# Ion-energy window for N₂⁺ on the Si atoms of a silicon nitride film

**Question.** During the plasma step of an atomic layer deposition cycle, N₂⁺ ions strike a silicon nitride film. Find the ion energies at which surface Si atoms can be displaced while bulk Si atoms cannot. Derive the threshold by two methods, state what each assumes, and convert the window into a range of surface potential.

## Conventions and model

An ion of kinetic energy $E$ consists of $n$ identical atoms of mass $m$. A film atom of mass $M$ is at rest before it is struck. All motion is non-relativistic.

The ion separates on impact into $n$ atoms that keep its velocity $v$. Bond energy and internal motion are not counted. Since $E=n\,mv^2/2$, each fragment carries

$$E_1=\frac{mv^2}{2}=\frac{E}{n}.$$

A struck atom that receives kinetic energy $T$ is displaced if $T\ge E_d$, whatever its direction of recoil, and stays at its site if $T<E_d$. The displacement energy $E_d$ is $E_s$ for a surface Si atom and $E_b$ for a bulk Si atom, with $E_s<E_b$. Displacements of film N atoms are not counted.

The result to be derived is

$$E_{\rm th}=\frac{n}{\gamma}E_d=nE_d\frac{(m+M)^2}{4mM},\qquad \gamma=\frac{4mM}{(m+M)^2}.$$

## Derivation 1: conservation laws in the laboratory frame

Let the fragment arrive with momentum $\mathbf p$ and let the film atom recoil with momentum $\mathbf P$, at an angle $\varphi$ to $\mathbf p$. Momentum conservation gives the fragment the final momentum $\mathbf p-\mathbf P$. For an elastic collision, energy conservation reads

$$\frac{p^2}{2m}=\frac{p^2-2pP\cos\varphi+P^2}{2m}+\frac{P^2}{2M}.$$

Cancel $p^2/2m$ and divide by $P$, which is nonzero for a recoiling atom:

$$\frac{p\cos\varphi}{m}=\frac P2\left(\frac1m+\frac1M\right)
\quad\Longrightarrow\quad
p\cos\varphi=P\,\frac{m+M}{2M}.$$

The right side is positive, so $\cos\varphi>0$. With $P^2=2MT$, the fragment energy needed for a recoil energy $T$ is

$$E_1=\frac{p^2}{2m}=\frac{2MT}{2m}\,\frac{(m+M)^2}{4M^2\cos^2\varphi}
=T\,\frac{(m+M)^2}{4mM\cos^2\varphi}.$$

Displacement requires $T\ge E_d$. The right side grows with $T$ and is smallest at $\cos\varphi=1$, so its least value belongs to $T=E_d$ and $\varphi=0$, the head-on collision:

$$E_{1,\rm th}=E_d\,\frac{(m+M)^2}{4mM}.$$

The ion carries $n$ times the energy of a fragment. Hence

$$E_{\rm th}=nE_{1,\rm th}=nE_d\frac{(m+M)^2}{4mM}.$$

## Derivation 2: equation of motion during contact

Let the two atoms be smooth spheres that repel each other along their line of centres while they overlap. The force is $k\xi$, where $\xi$ is the overlap and $k>0$. The contact is stiff enough that the line of centres keeps its direction until the spheres separate. Let this line make an angle $\varphi$ with the incoming velocity, where $0\le\varphi<\pi/2$.

The velocity of approach along the line is $u=v\cos\varphi$. The accelerations along it are $-k\xi/m$ for the fragment and $+k\xi/M$ for the film atom. Their difference gives

$$\ddot\xi=-k\left(\frac1m+\frac1M\right)\xi=-\omega^2\xi,\qquad
\omega^2=\frac{k}{\mu},\qquad \mu=\frac{mM}{m+M}.$$

With $\xi(0)=0$ and $\dot\xi(0)=u$, the solution is

$$\xi(t)=\frac u\omega\sin\omega t.$$

Contact ends at $t=\pi/\omega$, when the overlap returns to zero. The impulse received by the film atom is

$$J=\int_0^{\pi/\omega}k\,\xi\,dt=\frac{ku}{\omega}\cdot\frac2\omega=2\mu u.$$

The stiffness has cancelled. The film atom started at rest, so its recoil energy is

$$T=\frac{J^2}{2M}=\frac{2\mu^2v^2\cos^2\varphi}{M}
=\frac{4mM}{(m+M)^2}\,\frac{mv^2}{2}\cos^2\varphi
=\gamma\frac En\cos^2\varphi.$$

The largest recoil energy, at $\varphi=0$, is $\gamma E/n$. Displacement first becomes possible when this equals $E_d$:

$$\gamma\frac{E_{\rm th}}n=E_d\quad\Longrightarrow\quad
E_{\rm th}=nE_d\frac{(m+M)^2}{4mM}.$$

## From the threshold to the window

Inserting the two displacement energies gives the edges

$$E_-=\frac{nE_s}{\gamma},\qquad E_+=\frac{nE_b}{\gamma},$$

and the window is

$$\boxed{E_-\le E<E_+}$$

At or above $E_-$, a head-on impact of a fragment on a surface Si atom displaces it. Below $E_+$, a direct impact cannot displace a bulk Si atom.

Later collisions do not change the upper edge. Because $(m+M)^2-4mM=(m-M)^2\ge0$, the factor obeys $\gamma\le1$. Suppose that every moving N atom carries at most $E/n$ and every moving Si atom at most $\gamma E/n$. The next struck atom, initially at rest, then receives at most:

- $E/n$ when N strikes N;
- $\gamma E/n$ when N strikes Si;
- $\gamma E/n$ when Si strikes Si;
- $\gamma^2E/n\le E/n$ when Si strikes N.

The two bounds therefore pass from each collision to the next, provided that moving atoms gain no energy between collisions. They hold for the incoming fragments, so they hold throughout the sequence. For $E<E_+$, every struck Si atom receives less than $E_b$.

## Numerical answer

For N₂⁺, $n=2$. The masses are $m=$ 14.007 amu and $M=$ 28.085 amu. The displacement energies are assumed model parameters: $E_s=$ 10 eV and $E_b=$ 20 eV. The edges below are therefore those of the model.

| Quantity | Value |
|---|---:|
| Transfer factor $\gamma$ | 0.888 |
| Lower edge $E_-$ | 22.5 eV |
| Upper edge $E_+$ | 45.0 eV |
| Width $E_+-E_-$ | 22.5 eV |

**Check inside the window.** At $E=$ 30 eV, the largest energy given to a Si atom is $\gamma E/2=$ 13.3 eV. This lies between $E_s$ and $E_b$, as required. Setting $T=E_s$ in the angular formula gives

$$\cos^2\varphi_{\max}=\frac{E_-}{E}.$$

Surface Si atoms are thus displaced by direct impacts with recoil angles up to 30.0 degrees.

**Conversion to bias.** Here bias means the potential $V_s$ of the film surface, measured from the same reference as the plasma potential $V_p$. A singly charged ion starts from rest at $V_p$ and crosses a steady, collisionless sheath. It arrives with $E=e(V_p-V_s)$, where $e$ is the elementary charge. The energy window becomes

$$V_p-\frac{E_+}{e}<V_s\le V_p-\frac{E_-}{e}.$$

For an assumed plasma potential of 15 V, the surface potential must lie above −30.0 V and at or below −7.52 V.

## What each route assumes

**Both routes** use classical two-body collisions with a film atom at rest, no loss to electronic or other internal excitation, and a sharp displacement energy. Both also use the separation of the ion into independent atoms of equal velocity.

That last premise fixes the factor $n$. If the ion instead struck as one rigid point particle of mass $nm$, replacing $m$ by $nm$ and $E_1$ by $E$ would give

$$E_{\rm rigid}=E_d\frac{(nm+M)^2}{4nmM}.$$

With $E_d=E_s$ this is 10.0 eV, which is below the lower edge found for separate atoms.

How does the energy window change if the ion strikes as one rigid particle instead of separate atoms? The plot shows the largest recoil energy of a Si atom in a direct N₂⁺ impact for both cases, with the displacement energies held at $E_s=$ 10 eV and $E_b=$ 20 eV. Each window lies between the crossings of a sloping line with these two levels: it runs from 22.5 to 45.0 eV for separate atoms, but only from 10.0 to 20.0 eV for a rigid ion, so the two windows do not overlap.

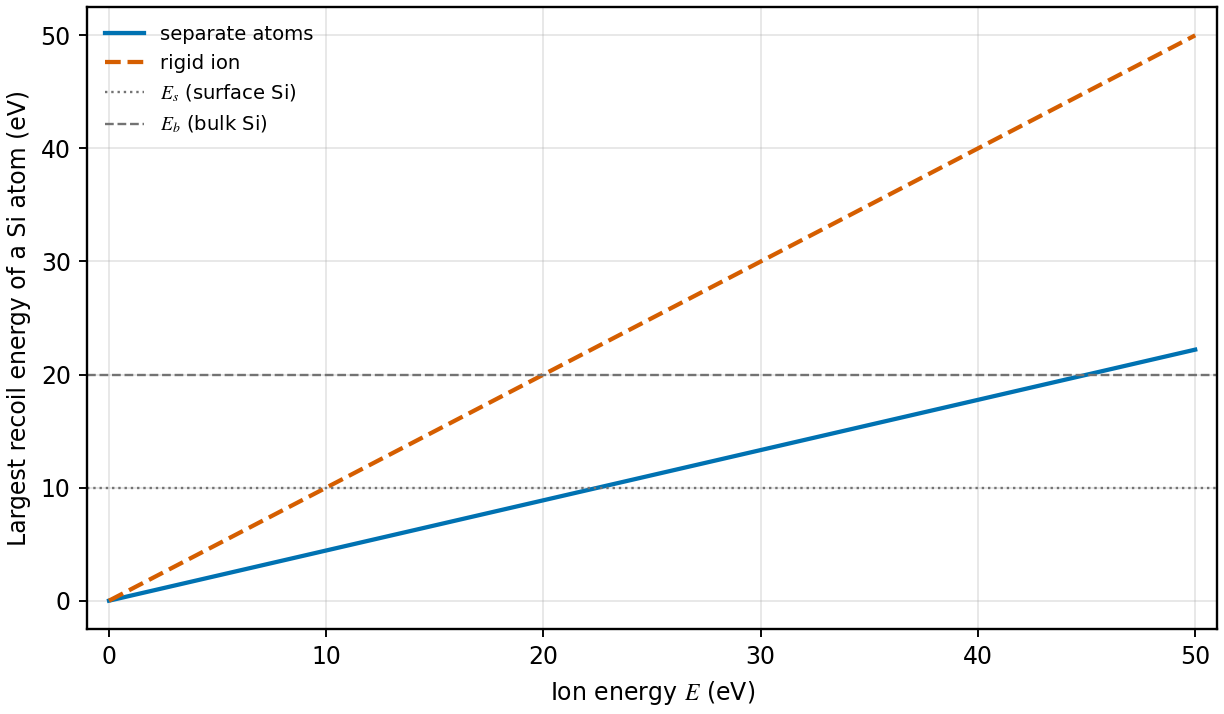

**Derivation 1** assumes conservation of momentum and of kinetic energy between the states before and after the collision. It needs no force law. It takes as a premise that impacts with $\varphi=0$ and nonzero recoil occur.

**Derivation 2** assumes Newton's equations with equal and opposite forces, a linear repulsion, smooth spheres and a fixed line of centres during contact. It does not impose kinetic-energy conservation: the recoil energy follows from the integrated force. It also produces the head-on recoil explicitly.